## Premises and conventions

A void with boundary close to a circle of radius $R$ passes through the full thickness of an infinite film, so the problem is two-dimensional. The premises are:

1. The film has uniform resistivity $\rho$ and uniform temperature $T$. The void is insulating, and the current is steady for each void shape.
2. Atoms move along the void surface alone, with constant isotropic mobility $M=\nu D_s/(k_BT)$, where $\nu$ is the number of mobile atoms per area and $D_s$ their diffusivity. The surface energy $\gamma$ is constant and isotropic. Stress contributes nothing to the chemical potential.
3. The wind force on an atom is $\mathbf f=|Z^*|e\rho\,\mathbf j$, where $\mathbf j$ points along the electron flow. Far from the void it equals $F\hat{\mathbf x}$, with $F>0$.
4. Perturbations are smooth and small, and terms of second order in them are dropped.

Polar coordinates $(r,\theta)$ are centred on the unperturbed void, with $\theta=0$ along the electron flow. The normal $\mathbf n$ points from the void into the metal. The atomic volume is $\Omega$.

**To show:** the drifting circle is linearly stable in shape at every current.

## Step 1. Equation of motion

Under premise 1 the current has neither divergence nor curl, and none crosses the void surface. Hence $\mathbf f=\nabla\psi$ with

$$\nabla^2\psi=0,\qquad \partial_n\psi=0 \text{ on the void},\qquad \nabla\psi\to F\hat{\mathbf x}\text{ at infinity}.$$

Let $\kappa$ be the boundary curvature, positive for a circular void. Adding one atom to the metal shrinks the void by $\Omega$ and changes the surface energy by $-\Omega\gamma\kappa$. The chemical potential is therefore $\mu=\mu_0-\Omega\gamma\kappa$, and the surface flux, in atoms per length and time, is

$$J=M\,\partial_s\Phi,\qquad \Phi=\psi+\Omega\gamma\kappa .$$

Where the flux diverges, metal is lost and the void advances into it:

$$v_n=\Omega\,\partial_sJ=\Omega M\,\partial_s^2\Phi .$$

In a frame moving with velocity $U\hat{\mathbf x}$, write the boundary as $r(\theta,t)=R+h(\theta,t)$, and let $g=\sqrt{r^2+h'^2}$, where a prime means $\partial_\theta$. Then $ds=g\,d\theta$ and $\mathbf n=(r\hat{\mathbf r}-h'\hat{\boldsymbol\theta})/g$. The normal velocity in this frame is $r\,\partial_th/g$, and

$$g\,\hat{\mathbf x}\cdot\mathbf n=r\cos\theta+h'\sin\theta=\partial_\theta(r\sin\theta).$$

Multiplying $v_n-U\hat{\mathbf x}\cdot\mathbf n=r\,\partial_th/g$ by $g$ gives

$$r\,\partial_th=\Omega M\,\partial_\theta\!\left(\frac1g\,\partial_\theta\Phi\right)-U\,\partial_\theta(r\sin\theta).\tag{1}$$

## Step 2. The drifting circle

For $h=0$ the potential is

$$\psi_0=F\left(r+\frac{R^2}{r}\right)\cos\theta,$$

which equals $2FR\cos\theta$ on the void. The curvature is constant, so the right side of (1) becomes $-2\Omega MF\cos\theta-UR\cos\theta$. It vanishes for

$$U=-\frac{2\Omega MF}{R}.\tag{2}$$

The circle thus drifts without change of shape, against the electron flow.

## Step 3. Linearisation

**Curvature.** From $\kappa=(r^2+2r'^2-rr'')/g^3$, the first-order part is

$$\kappa_1=-\frac{h+h''}{R^2}.$$

**Potential.** Let $\psi_1$ be the first-order change of the potential. The condition $\partial_r\psi-(h'/r^2)\,\partial_\theta\psi=0$ at $r=R+h$ gives, to first order,

$$\partial_r\psi_1\big|_R=-h\,\partial_r^2\psi_0+\frac{h'}{R^2}\,\partial_\theta\psi_0=-\frac{2F}{R}\,\partial_\theta(h\sin\theta),$$

because $\partial_r^2\psi_0=2F\cos\theta/R$ and $\partial_\theta\psi_0=-2FR\sin\theta$ at $r=R$. Since $\partial_r\psi_0=0$ there, the first-order potential on the displaced boundary is $\psi_1(R,\theta)$.

Expand $h=\sum_kh_ke^{ik\theta}$ with $h_{-k}=h_k^*$, and set $w=h\sin\theta$, so that

$$w_k=\frac{h_{k-1}-h_{k+1}}{2i}.$$

A harmonic function that decays outward has components proportional to $r^{-|k|}$, so $\partial_r\psi_{1,k}=-|k|\psi_{1,k}/R$ at $r=R$. For $k\ge1$ this gives

$$\psi_{1,k}(R)=2iF\,w_k .$$

**Equation (1).** To first order $g=R+h$. The change of $1/g$ acts on $\partial_\theta\psi_0=-2FR\sin\theta$ and contributes $(2\Omega MF/R)\,\partial_\theta w$. By (2), the frame term contributes the same amount again. Therefore

$$R\,\partial_th=\frac{\Omega M}{R}\left[\partial_\theta^2\psi_1+4F\,\partial_\theta w+\Omega\gamma\,\partial_\theta^2\kappa_1\right].$$

For $k=n\ge1$ the two wind terms combine to

$$-2iFn^2w_n+4iFn\,w_n=-2iFn(n-2)w_n=Fn(n-2)(h_{n+1}-h_{n-1}).$$

The capillary term is $-\Omega\gamma\,n^2(n^2-1)h_n/R^2$. Define

$$t_c=\frac{R^4}{\Omega^2\gamma M},\qquad \tau=\frac{t}{t_c},\qquad \chi=\frac{FR^2}{\Omega\gamma},\qquad \lambda_n=n^2(n^2-1).$$

The mode equations are then

$$\boxed{\frac{dh_n}{d\tau}=\chi\,n(n-2)\,(h_{n+1}-h_{n-1})-\lambda_nh_n,\qquad n\ge1.}\tag{3}$$

Thus mode $n$ is driven by its two neighbours with equal strength $n(n-2)$ and opposite signs. Surface diffusion conserves the void area, which to first order fixes $h_0$. Choosing $R$ as the radius of the circle of equal area sets $h_0=0$.

## Step 4. Stability at every current

**Mode 2.** The factor $n(n-2)$ vanishes, so the wind does not act on this mode:

$$h_2(\tau)=h_2(0)\,e^{-\lambda_2\tau},\qquad \lambda_2=12.\tag{4}$$

**Modes 3 and above.** These modes are coupled, so the diagonal term of (3) does not settle their stability by itself. Define

$$E=\sum_{n\ge3}\frac{|h_n|^2}{n(n-2)} .$$

Multiply (3) by $h_n^*/[n(n-2)]$, sum over $n\ge3$ and take the real part. The wind contributes $\chi$ times

$$\mathrm{Re}\sum_{n\ge3}h_n^*(h_{n+1}-h_{n-1})
=\mathrm{Re}\left[\sum_{n\ge3}h_n^*h_{n+1}-\sum_{n\ge3}h_{n+1}^*h_n-h_3^*h_2\right]=-\mathrm{Re}(h_3^*h_2).$$

The two sums are complex conjugates, so their real parts cancel; they converge because the perturbation is smooth. Hence

$$\frac12\frac{dE}{d\tau}=-\sum_{n\ge3}\frac{\lambda_n|h_n|^2}{n(n-2)}-\chi\,\mathrm{Re}(h_3^*h_2).\tag{5}$$

Since $\lambda_n$ increases with $n$, the first term is at most $-\lambda_3E$, with $\lambda_3=72$. The definition of $E$ also gives $|h_3|\le\sqrt{3E}$. With $y=\sqrt E$, wherever $y>0$,

$$\frac{dy}{d\tau}\le-\lambda_3y+\sqrt3\,\chi\,|h_2(0)|\,e^{-\lambda_2\tau}.$$

Multiplying by $e^{\lambda_3\tau}$ and integrating from 0 yields

$$\boxed{y(\tau)\le y(0)\,e^{-\lambda_3\tau}+\frac{\sqrt3\,\chi\,|h_2(0)|}{\lambda_3-\lambda_2}\left(e^{-\lambda_2\tau}-e^{-\lambda_3\tau}\right).}\tag{6}$$

If $y$ vanishes at some time, integration from its last zero gives a bound no larger than (6), so (6) holds at all $\tau\ge0$.

For every finite $\chi$ the right side tends to zero. Since $|h_n|\le\sqrt{n(n-2)}\,y$ for $n\ge3$, each shape amplitude with $n\ge2$ decays at least as fast as a constant times $e^{-\lambda_2\tau}$. The current enters the constant and leaves the exponent unchanged.

An individual amplitude need not fall monotonically. If $h_2(0)\ne0$ and all higher amplitudes start at zero, then $dh_3/d\tau=-3\chi h_2(0)$ at $\tau=0$: mode 3 first grows and later decays under (6).

**Mode 1.** To first order $h_1$ is a translation of the circle. Equation (3) gives $dh_1/d\tau=-\chi h_2$, so

$$h_1(\infty)=h_1(0)-\frac{\chi\,h_2(0)}{\lambda_2}.$$

The perturbed void therefore returns to a circle of the original area, drifting at velocity (2) with a finite shift of position. This proves linear stability in shape at every current. $\blacksquare$

## Step 5. Numerical illustration

Take a model metal film with a void of radius $R=$ 500 nm at a current density of 2 × 10⁶ A/cm². The remaining parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| Effective charge number $\lvert Z^*\rvert$ | 5 |
| Resistivity $\rho$ | 4 × 10⁻⁸ V m/A |
| Atomic volume $\Omega$ | 0.016 nm³ |
| Surface energy $\gamma$ | 1 J/m² |
| Mobile atoms per area $\nu$ | 15 nm⁻² |
| Surface diffusivity $D_s$ | 10⁻¹² m²/s |
| Temperature $T$ | 500 K |
| Initial amplitude of $\cos2\theta$ | 10 nm |

**Wind strength.** The force per atom is $F=|Z^*|e\rho j=$ 6.41 × 10⁻¹⁶ N, which gives $\chi=FR^2/(\Omega\gamma)=$ 10.0.

**Times and drift.** The capillary time is $t_c=$ 1.12 × 10⁵ s. Mode 2 falls by a factor $e$ in $t_c/\lambda_2=$ 9360 s. The drift speed from (2) is 0.0891 nm/s, so the void travels 834 nm during that time.

**Shape.** Let $b_n$ be the amplitude of $\cos n\theta$. For $n\ge2$ it obeys (3), because $b_n=2h_n$ for a shape symmetric about the current axis. Start with $b_2$ alone and retain modes 2 to 13. After the time $t_c/\lambda_2$:

- $b_2=$ 3.68 nm.
- $b_3=$ −1.58 nm, generated by the wind from mode 2.
- The bound (6), with $|b_3|\le\sqrt3\,y$, allows at most $|b_3|=$ 1.83 nm, and the computed value lies below it.

Retaining modes 2 to 21 instead changes $b_3$ by less than one part in a million. The final shift of the void relative to the steadily drifting frame is $\chi b_2(0)/\lambda_2=$ 8.34 nm against the electron flow.

In this model the void regains its circular shape while it drifts. A larger current would raise the drift speed and the coupling $\chi$, but by (4) and (6) it would leave the decay exponent $\lambda_2/t_c$ unchanged at fixed temperature and mobility.

The amplitudes $|b_2|$ and $|b_3|$ are plotted on a logarithmic scale against $\tau=t/t_c$ for current densities of 5 × 10⁵, 2 × 10⁶ and 8 × 10⁶ A/cm², with $R=$ 500 nm, $b_2(0)=$ 10 nm, all higher amplitudes initially zero and the other parameters as in the table. Mode 3 first grows, and to a larger amplitude at a larger current. At late times its curves run parallel to that of mode 2, so the decay rate is the same at all three currents.

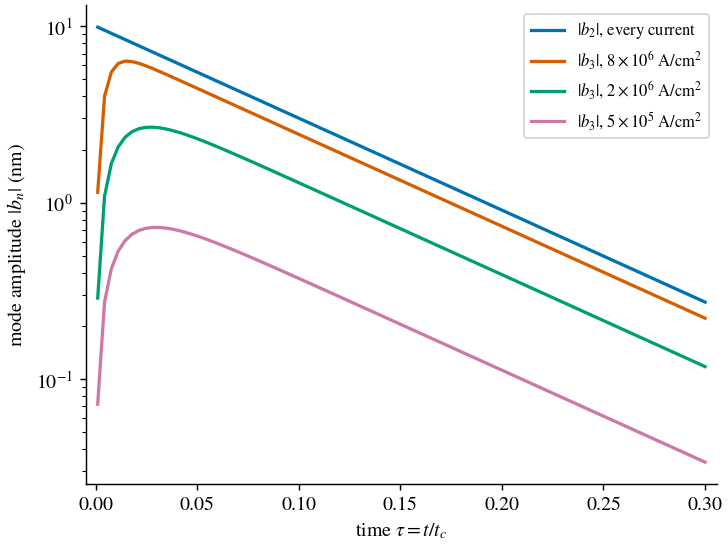

